\section*{Maximum thickness of an interface-stabilised phase}

A thin film can favour a crystal phase that loses in the bulk, because its contact energies do not grow with thickness while its bulk and strain energies do. For a film between two electrodes, let $t$ be the phase favoured by the contacts and $m$ its competitor. The thickness at which the two have equal energy is
\begin{equation}
h_c=\frac{\Delta\Gamma}{\Delta F},
\label{eq:result}
\end{equation}
where $\Delta\Gamma>0$ is the contact energy per area saved by $t$, summed over both electrodes, and $\Delta F>0$ is its excess of bulk free energy plus strain energy per volume. Below $h_c$ phase $t$ is stable. Above $h_c$ it is metastable, and a nucleation barrier can preserve it.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Temperature $T$, ambient pressure and the number $n$ of formula units per film area are fixed. Stress is measured relative to the ambient pressure.
\item A rigid substrate fixes the in-plane dimensions of the whole stack. The electrodes are short-circuited, the film has no net polarisation, and the electrodes are in the same state whichever phase the film has. Electrical energy is therefore absent, and the electrodes' own energies cancel in the comparison.
\item Each phase $i=t,m$ is elastically isotropic and linear, with Young's modulus $E_i$ and Poisson ratio $\nu_i$. Fitting it to the substrate requires the equal biaxial strain $\varepsilon_i$.
\item The contact energy $\gamma_i^{j}$ of phase $i$ at electrode $j=1,2$, per area, does not depend on thickness. We write $\Gamma_i=\gamma_i^{1}+\gamma_i^{2}$.
\end{enumerate}

Let $g_i$ be the stress-free Gibbs energy and $\Omega_i$ the stress-free volume, both per formula unit. The nominal thickness is defined as $h=n\Omega_t$. Using this same $h$ for both phases compares equal amounts of material even when $\Omega_m\neq\Omega_t$.

\subsection*{Step 1: strain energy}

The top of the stack is free to move, so force balance gives $\sigma_z=0$ in the film. With $\sigma_x=\sigma_y=\sigma_i$, Hooke's law reads
\begin{equation}
\varepsilon_i=\frac{\sigma_i-\nu_i\sigma_i}{E_i}
\quad\Longrightarrow\quad
\sigma_i=M_i\varepsilon_i,\qquad M_i=\frac{E_i}{1-\nu_i}.
\end{equation}
The strain along the normal is $-2\nu_i\sigma_i/E_i=-2\nu_i\varepsilon_i/(1-\nu_i)$. It contributes no elastic work because $\sigma_z=0$. The two in-plane directions contribute equally, so the strain energy per stress-free volume is
\begin{equation}
w_i=\tfrac12(\sigma_i\varepsilon_i+\sigma_i\varepsilon_i)=M_i\varepsilon_i^2 .
\label{eq:strain}
\end{equation}

\subsection*{Step 2: energy of each single-phase film}

Per film area there are $n$ formula units, each with energy $g_i+\Omega_i w_i$, and two contacts. Since $n=h/\Omega_t$,
\begin{equation}
G_i(h)=hF_i+\Gamma_i,\qquad
F_i=\frac{g_i+\Omega_i w_i}{\Omega_t}.
\label{eq:film}
\end{equation}
Define the differences so that both are positive in the case of interest:
\begin{equation}
\Delta F=F_t-F_m,\qquad \Delta\Gamma=\Gamma_m-\Gamma_t .
\end{equation}
With $\Delta f=(g_t-g_m)/\Omega_t$, inserting \eqref{eq:strain} gives
\begin{equation}
\Delta F=\Delta f+M_t\varepsilon_t^2-\frac{\Omega_m}{\Omega_t}M_m\varepsilon_m^2 .
\label{eq:dF}
\end{equation}
Strain in $t$ raises $\Delta F$, whereas strain that $m$ would have to carry lowers it.

\subsection*{Step 3: the critical thickness}

Subtracting the two energies in \eqref{eq:film} gives
\begin{equation}
G_t(h)-G_m(h)=h\,\Delta F-\Delta\Gamma .
\label{eq:difference}
\end{equation}
For $\Delta F>0$ this rises linearly from $-\Delta\Gamma<0$ and vanishes at $h=\Delta\Gamma/\Delta F$, which is \eqref{eq:result}. It is negative below $h_c$ and positive above. If instead $\Delta F\le0$ with $\Delta\Gamma>0$, the difference is negative at every thickness, and there is no upper limit.

\subsection*{Step 4: mixed films do not change the answer}

Could a film containing both phases have lower energy than either single phase? Consider columns side by side, each a stack of $t$ and $m$ layers at their respective strains $\varepsilon_i$. Let every $t/m$ boundary cost $\gamma>0$ per area, and assume
\begin{equation}
\gamma\ge\gamma_m^{j}-\gamma_t^{j}\qquad(j=1,2).
\label{eq:wetting}
\end{equation}

Take a column that contains some $m$. If $m$ touches electrode $j$, the contact costs $\gamma_m^{j}$. If $t$ touches it, the contact and the nearest $t/m$ boundary together cost $\gamma_t^{j}+\gamma\ge\gamma_m^{j}$. The boundaries nearest to the two electrodes are distinct in this count, because $m$ lies between them. The contacts and boundaries thus cost at least $\Gamma_m$. The bulk and strain part is at least $hF_m$, because $F_t>F_m$. The column therefore costs at least $G_m$ per area.

A column without $m$ costs $G_t$. Side walls between columns add positive energy. Every such mixture therefore has at least the energy of the better single-phase film, and $h_c$ remains the limit of stability.

\subsection*{Step 5: survival beyond the critical thickness}

Let the transformation start with a cylinder of $m$, of radius $r$, that spans the film. Take its side wall to have height $h$ and energy $\gamma$ per area, with any elastic relaxation near the wall included in $\gamma$. By \eqref{eq:difference}, its formation energy is
\begin{equation}
W(r)=2\pi r h\gamma-\pi r^2\left(h\,\Delta F-\Delta\Gamma\right).
\end{equation}
For $h\le h_c$, $W$ increases with $r$, so the cylinder has no tendency to grow. For $h>h_c$, setting $dW/dr=0$ gives a maximum at
\begin{equation}
r^*=\frac{\gamma h}{\Delta F\,(h-h_c)},\qquad
W^*=W(r^*)=\frac{\pi\gamma^2h^2}{\Delta F\,(h-h_c)} .
\label{eq:barrier}
\end{equation}
The barrier diverges as $h$ approaches $h_c$ from above. Crossing the stability limit therefore does not by itself start the transformation.

To find the lowest barrier, differentiate with respect to $h$:
\begin{equation}
\frac{d}{dh}\,\frac{h^2}{h-h_c}=\frac{h(h-2h_c)}{(h-h_c)^2}.
\end{equation}
This changes from negative to positive at $h=2h_c$, so for all $h>h_c$
\begin{equation}
W^*\ge W_{\min}=\frac{4\pi\gamma^2h_c}{\Delta F}.
\label{eq:minimum}
\end{equation}

Assume a nucleation rate $J=J_0\exp(-W^*/k_BT)$ per area and time. During a time $\tau$ on an area $A$, the expected number of nuclei $JA\tau$ is below one if
\begin{equation}
W^*>k_BT\ln(J_0A\tau).
\label{eq:survival}
\end{equation}

\subsection*{Illustration: tetragonal ZrO$_2$ between electrodes}

Consider a model ZrO$_2$ film in which $t$ is the tetragonal phase and $m$ is a competing phase of the same composition. All material parameters in the table are assumed, and they apply at the annealing temperature of 700 K. The results describe this model.

\begin{center}
\begin{tabular}{ll}
Assumed parameter & Value \\ \hline
Bulk free-energy excess of $t$, $\Delta f$ & 160 J/cm$^3$ \\
Biaxial modulus, $M_t=M_m$ & 300 GPa \\
Strain of $t$, $\varepsilon_t$ & 0.5 \% \\
Strain of $m$, $\varepsilon_m$ & 1.5 \% \\
Volume ratio, $\Omega_m/\Omega_t$ & 1.05 \\
Contact saving at electrode 1, $\gamma_m^1-\gamma_t^1$ & 0.4 J/m$^2$ \\
Contact saving at electrode 2, $\gamma_m^2-\gamma_t^2$ & 0.4 J/m$^2$ \\
Energy of a $t/m$ boundary, $\gamma$ & 0.5 J/m$^2$ \\
\end{tabular}
\end{center}

The boundary energy exceeds both contact savings, so \eqref{eq:wetting} holds. The two savings add to $\Delta\Gamma=$ 0.800 J/m$^2$. Equation \eqref{eq:dF} gives $\Delta F=$ 96.6 J/cm$^3$, and hence
\[
h_c=\text{8.28 nm}.
\]
Without the strain terms the limit would be 5 nm. Strain extends the stable range here because $m$ would have to carry more strain energy than $t$.

Now compare two thicknesses. At 6 nm the tetragonal film is lower in energy by 0.220 J/m$^2$ and is stable. This thickness lies above the strain-free limit, so the film owes its stability to the strain terms. At 12 nm the tetragonal film is higher by 0.359 J/m$^2$ and is metastable. Its transformation by the cylinder path requires a critical radius of 16.7 nm and a barrier of 1960 eV.

The nominal thickness $h$ is plotted against the strain $\varepsilon_m$ of the competing phase, with the curve marking $h_c$ for $\varepsilon_t=$ 0.5 \% and all other parameters as in the table. The tetragonal phase is stable below the curve and metastable above it, and the limit rises ever more steeply as $\varepsilon_m$ grows. The two films just compared, both at $\varepsilon_m=$ 1.5 \%, lie on opposite sides of the curve.

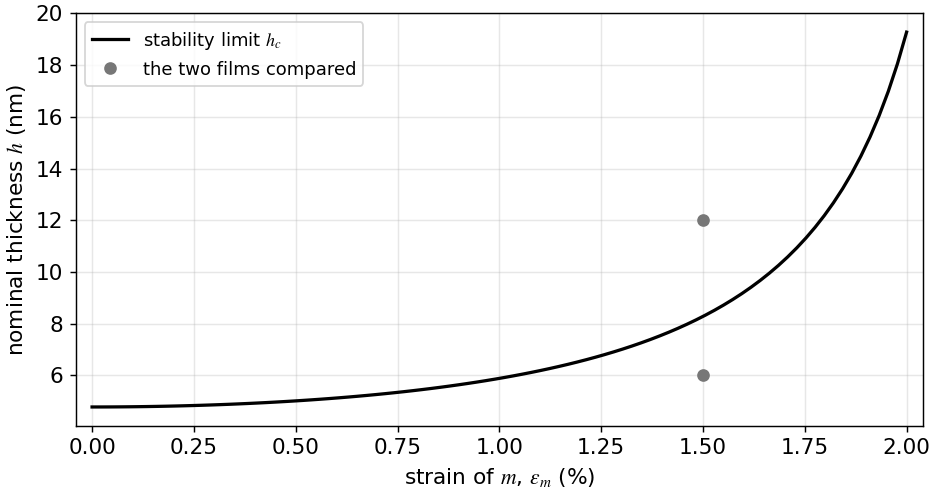

For survival, take an area of 1 mm$^2$, an anneal of 60 s and an assumed prefactor $J_0$ of 10³² m$^{-2}$ s$^{-1}$. The right-hand side of \eqref{eq:survival} is then 3.86 eV, while the lowest barrier from \eqref{eq:minimum} is 1680 eV. The condition is met for every $h>h_c$. In this model, $h_c$ marks where the tetragonal phase ceases to be stable, and the barrier preserves it beyond that thickness throughout the anneal.